Dear Ines,

At one wavelength and one angle an ellipsometer returns one complex number, ρ = r_p/r_s. Below I derive in two ways what this number becomes when a film much thinner than the wavelength covers the substrate, and then apply the result to an oxide 1 nm thick.

CONVENTIONS AND RESULT

Fields vary as exp(−iωt), so an absorbing medium has Im ε > 0. The ambient has a real positive permittivity ε_a and index n_a = √ε_a, the film has ε_f and thickness d, and the substrate has ε_s. All three are homogeneous, isotropic, non-magnetic and bounded by parallel planes. The vacuum wavelength is λ, and k = 2π/λ. The angle of incidence φ lies between normal and grazing incidence, both excluded.

r_s is the ratio of reflected to incident electric amplitudes, and r_p is the ratio of magnetic amplitudes, so ρ → −1 as φ → 0 on a bare substrate. If your instrument uses exp(+iωt), conjugate its ρ first; if it reverses the reflected p axis, change the sign of ρ.

Let z point into the sample, and define

X = ε_a sin²φ,  q_j = √(ε_j − X),  so that ε_j = q_j² + X and q_a = n_a cos φ.

A wave travelling or decaying into medium j varies as exp(ikq_j z), with Im q_j ≥ 0, and q_j > 0 when it is real. I take ε_s ≠ ε_a and ε_f ≠ 0.

The pseudo-dielectric function ⟨ε⟩ is the permittivity of the bare substrate that would give the measured ρ. The claims are

(1)  ⟨ε⟩ = ε_a sin²φ [1 + tan²φ ((1 − ρ)/(1 + ρ))²]

(2)  ⟨ε⟩ = ε_s + (4πi d n_a/λ) · ε_s(ε_s − ε_f)(ε_f − ε_a) √(ε_s/ε_a − sin²φ) / [ε_f(ε_s − ε_a)] + O(d²).

FIRST DERIVATION: MATCHING FIELDS AT THE SURFACE

Put the film at 0 < z < d. For s light, E_y and its z-derivative are continuous. For p light, H_y and (1/ε) times its z-derivative are continuous. The sample therefore enters only through two numbers taken at z = 0:

Y = E_y′/(ikE_y),  Z = H_y′/(ikεH_y).

Matching to an incident and a reflected wave in the ambient gives

r_s = (q_a − Y)/(q_a + Y),  r_p = (q_a/ε_a − Z)/(q_a/ε_a + Z).

Write u = (1 − ρ)/(1 + ρ) = (r_s − r_p)/(r_s + r_p). Over a common denominator, the products q_a²/ε_a and YZ cancel in the difference, while the mixed products cancel in the sum. This leaves

(3)  u = q_a(ε_a Z − Y)/(q_a² − ε_a YZ).

On a bare substrate Y = q_s and Z = q_s/ε_s. The numerator of (3) is then −q_a q_s(ε_s − ε_a)/ε_s. The denominator is (ε_s q_a² − ε_a q_s²)/ε_s = −X(ε_s − ε_a)/ε_s. Hence u = q_a q_s/X, so q_s = Xu/q_a and

ε_s = X + X²u²/q_a².

Since X/q_a² = tan²φ, this is (1), with the measured ρ defining ⟨ε⟩.

Now add the film. Inside it E_y is a combination of a cosine and a sine of kq_f(z − d), fixed by Y = q_s at z = d. With t = tan(kq_f d), evaluation at z = 0 gives

(4)  Y = q_f(q_s − iq_f t)/(q_f − iq_s t).

The p field obeys the same relation with Y replaced by Z and each q_j by ζ_j = q_j/ε_j:

(5)  Z = ζ_f(ζ_s − iζ_f t)/(ζ_f − iζ_s t).

To first order in d, t = kq_f d, and the changes from the bare values are

δY = ikd(ε_s − ε_f),

δZ = −ikd[1 − X/ε_f − ε_f q_s²/ε_s²]
 = −ikd(ε_s − ε_f)[1/ε_s − X(ε_s + ε_f)/(ε_f ε_s²)].

The logarithmic change of (3), with the bare numerator and denominator found above, is

δu/u = −ε_s/(ε_s − ε_a) · [(ε_a δZ − δY)/q_s + ε_a q_s(δZ + δY/ε_s)/X].

Put the square bracket over the denominator Xq_s. Because X + q_s² = ε_s, its numerator becomes

ε_a ε_s δZ + (ε_a − Xε_a/ε_s − X)δY.

Insert δZ and δY:

ikd(ε_s − ε_f){−ε_a + Xε_a/ε_f + Xε_a/ε_s + ε_a − Xε_a/ε_s − X}
 = −ikd X(ε_s − ε_f)(ε_f − ε_a)/ε_f.

Therefore

δu/u = ikd ε_s(ε_s − ε_f)(ε_f − ε_a)/[q_s ε_f(ε_s − ε_a)].

From ⟨ε⟩ = X + X²u²/q_a² follows δ⟨ε⟩ = 2q_s² δu/u, that is

(6)  δ⟨ε⟩ = 2ikd q_s ε_s(ε_s − ε_f)(ε_f − ε_a)/[ε_f(ε_s − ε_a)].

With 2k = 4π/λ and q_s = n_a√(ε_s/ε_a − sin²φ), this is (2).

SECOND DERIVATION: DIPOLES RADIATING INTO THE AMBIENT

Now imagine the ambient filling all space, and treat film and substrate as an excess polarisation P = (ε − ε_a)E, in units of ε₀. Maxwell's equations give

∇²E + k²ε_a E = −k²P − ∇(∇·P)/ε_a.

Consider a sheet of thickness dz′ at z′. The one-dimensional Green function of the left side supplies the factor i/(2kq_a). Outside the sheet each gradient becomes ik times the vector m = (√X, 0, ±q_a), whose square is ε_a. The sheet thus radiates, on either side,

(ik/2q_a)[P − m(m·P)/ε_a] dz′ exp(ikq_a|z − z′|).

The bracket is the part of P transverse to m. For s light it lies along y. For p light it lies along e_i = (q_a, 0, −√X)/n_a for waves going inward and e_r = (−q_a, 0, −√X)/n_a for waves going outward. These directions belong to a magnetic field along +y, so they reproduce the sign convention for r_p.

Let the substrate fill z > 0 and the film −d < z < 0. Moving the reference plane from the film surface to z = 0 multiplies r_s and r_p by the same phase factor, which leaves ρ unchanged.

In the substrate the field is T exp(ikq_s z). It contains no part varying as exp(ikq_a z), so the incident wave must be cancelled there by radiation from the dipoles. Let p be the dipole moment per area of the film, in the same units. Integrating the substrate's radiation over depth and using ε_s − ε_a = q_s² − q_a², one finds for unit incident amplitude

cancellation inside:  2q_a = (q_a + q_s) e_i·T − ik e_i·p,
reflected wave:  2q_a r = (q_a − q_s) e_r·T + ik e_r·p.

Division removes the unknown size of T:

(7)  r = [(q_a − q_s) e_r·T + ik e_r·p] / [(q_a + q_s) e_i·T − ik e_i·p].

Take the bare substrate first, p = 0. For s light the scalar products cancel and r_s = (q_a − q_s)/(q_a + q_s). For p light T is transverse, T ∝ (q_s, 0, −√X). The same ratio appears, multiplied by a ratio of projections. With w = q_a q_s,

(8)  ρ = (X − w)/(X + w).

Solving for w gives q_s = (X/q_a)(1 − ρ)/(1 + ρ), and ε_s = X + q_s² is (1) again.

Now restore the film. Tangential E and normal D are continuous, so to first order in d

p = d(ε_f − ε_a)(T_x, T_y, T_z ε_s/ε_f).

Write κ = kd(ε_f − ε_a) and g = ε_s/ε_f. Equation (7) gives

r_s = (q_a − q_s + iκ)/(q_a + q_s − iκ),

r_p = [(q_a − q_s)(X − w) + iκ(gX − w)] / [(q_a + q_s)(X + w) − iκ(gX + w)].

Subtract the logarithmic changes. If g were 1, those of r_p and r_s would cancel, so what remains is proportional to g − 1:

δ ln ρ = iκ(g − 1)X {1/[(q_a − q_s)(X − w)] + 1/[(q_a + q_s)(X + w)]}.

The two fractions add up to 2q_a(X + q_s²)/[(q_a² − q_s²)(X² − w²)], and X + q_s² = ε_s. Hence

δ ln ρ = 2iκ q_a X ε_s(ε_s − ε_f)/[ε_f(ε_a − ε_s)(X² − w²)].

An apparent change δq_s of a bare substrate would, by (8), give δ ln ρ = −2Xq_a δq_s/(X² − w²). Equating the two,

δq_s = iκ ε_s(ε_s − ε_f)/[ε_f(ε_s − ε_a)].

Then δ⟨ε⟩ = 2q_s δq_s reproduces (6). In this route the factor ε_f − ε_a is the film's excess polarisability over the ambient. The factor ε_s − ε_f comes from the jump of the normal electric field between substrate and film.

WHAT EACH ROUTE ASSUMES

Both routes assume plane waves, sharp parallel interfaces, local linear response and the media stated at the start. Both keep the first power of d at fixed λ, φ and permittivities.

The first route assumes the continuity conditions at both interfaces and a uniform film, whose wave equation it solves for any thickness. Equations (3) to (5) therefore hold before any expansion in d. Its logarithmic step divides by q_s, so it takes q_s ≠ 0.

The second route assumes superposition of dipole radiation in a uniform ambient, and a film field fixed by its value at the substrate. Its depth integral converges for Im q_s > 0; a transparent substrate is the limit of vanishing absorption. Its logarithmic step takes X ≠ w, which excludes the angle at which ρ = 0 on a transparent bare substrate. The first route covers that angle.

WHAT THE MEASUREMENT CAN TELL YOU

Equation (6) factorises as

δ⟨ε⟩ = [2ik q_s ε_s/(ε_s − ε_a)] · G,  G = d(ε_s − ε_f)(ε_f − ε_a)/ε_f.

The square bracket is known once the substrate, the wavelength and the angle are known. The film enters through G, which does not contain φ. Further angles at the same wavelength therefore measure the same G again, to first order in d.

If film and substrate are both transparent and ε_s > X, G is real and δ⟨ε⟩ is purely imaginary. You then obtain one real number for two unknowns, d and ε_f. Knowing d still leaves an ambiguity, because

G = d(ε_s + ε_a − ε_f − ε_a ε_s/ε_f)

is unchanged when ε_f is replaced by ε_a ε_s/ε_f. For ε_a < ε_f < ε_s, G is positive, and the transparent film imitates absorption in the substrate.

If the substrate absorbs and the film does not, G acquires a phase:

Im G/Re G = Im ε_s/(Re ε_s − ε_f).

The data then contain a second real number, and its dependence on ε_f decides whether it is of use.

NUMBERS FOR A NATIVE-OXIDE MODEL

Take λ = 633 nm, φ = 70°, d = 1 nm and a vacuum ambient, ε_a = 1. The photon energy is 1.96 eV, above the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so the model substrate is allowed to absorb. I assume ε_s = 15 + 0.2i for it and ε_f = 2.1 for the transparent oxide. The results below belong to this model.

Equation (2) gives a shift with real part −0.0117 and imaginary part 0.540. Equations (3) to (5), without expansion in d, give ⟨ε⟩ = 14.97 + 0.739i, that is, a shift with real part −0.0269 and imaginary part 0.539. The two complex shifts differ by less than a twentieth of the modulus of the first. The film adds more to Im ⟨ε⟩ than the substrate's own absorption does, so reading ⟨ε⟩ as ε_s would overstate that absorption.

Now try a second film with an assumed ε_f = 2.4, and choose its thickness to keep Re G the same. That thickness is 0.919 nm. By (2) the two films differ in ⟨ε⟩ by 2.0 × 10⁻⁴ in modulus, less than a thousandth of the shift itself. To tell them apart from this first-order signal you would have to resolve that difference. Otherwise, fix ε_f by independent knowledge and report d together with the value you used.

Choosing the thickness to keep Re G the same, as for the second film, can be repeated for any transparent film with ε_a < ε_f < Re ε_s; the plot shows the required d against ε_f, with ε_a = 1, Re ε_s = 15 and Re G of the first film held fixed. The curve falls to a minimum and rises again, so one thickness can belong to two permittivities: it crosses d = 1 nm at ε_f = 2.1 and again at 7.14.

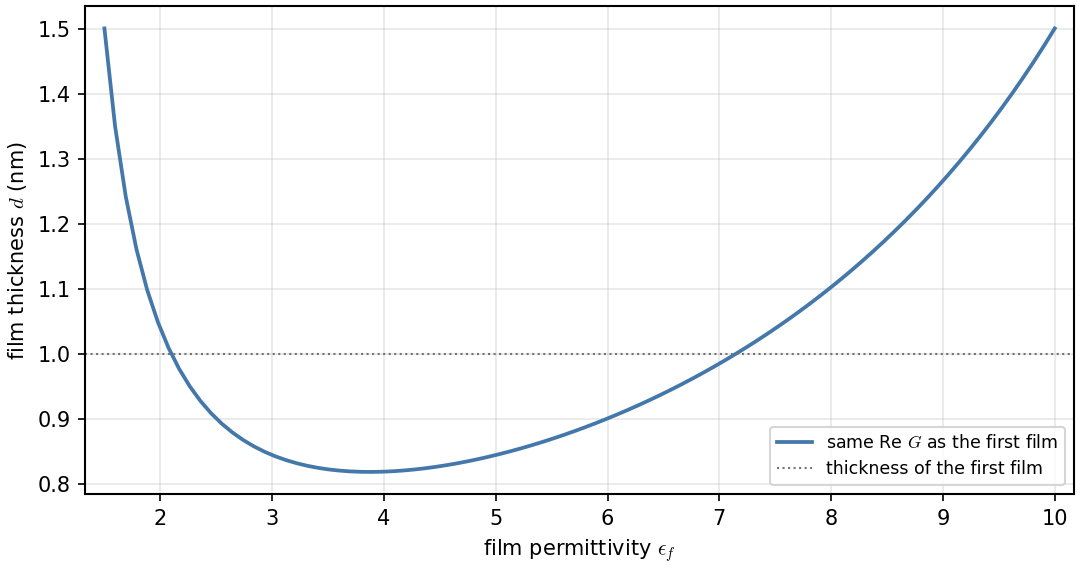

Yours,
Tomas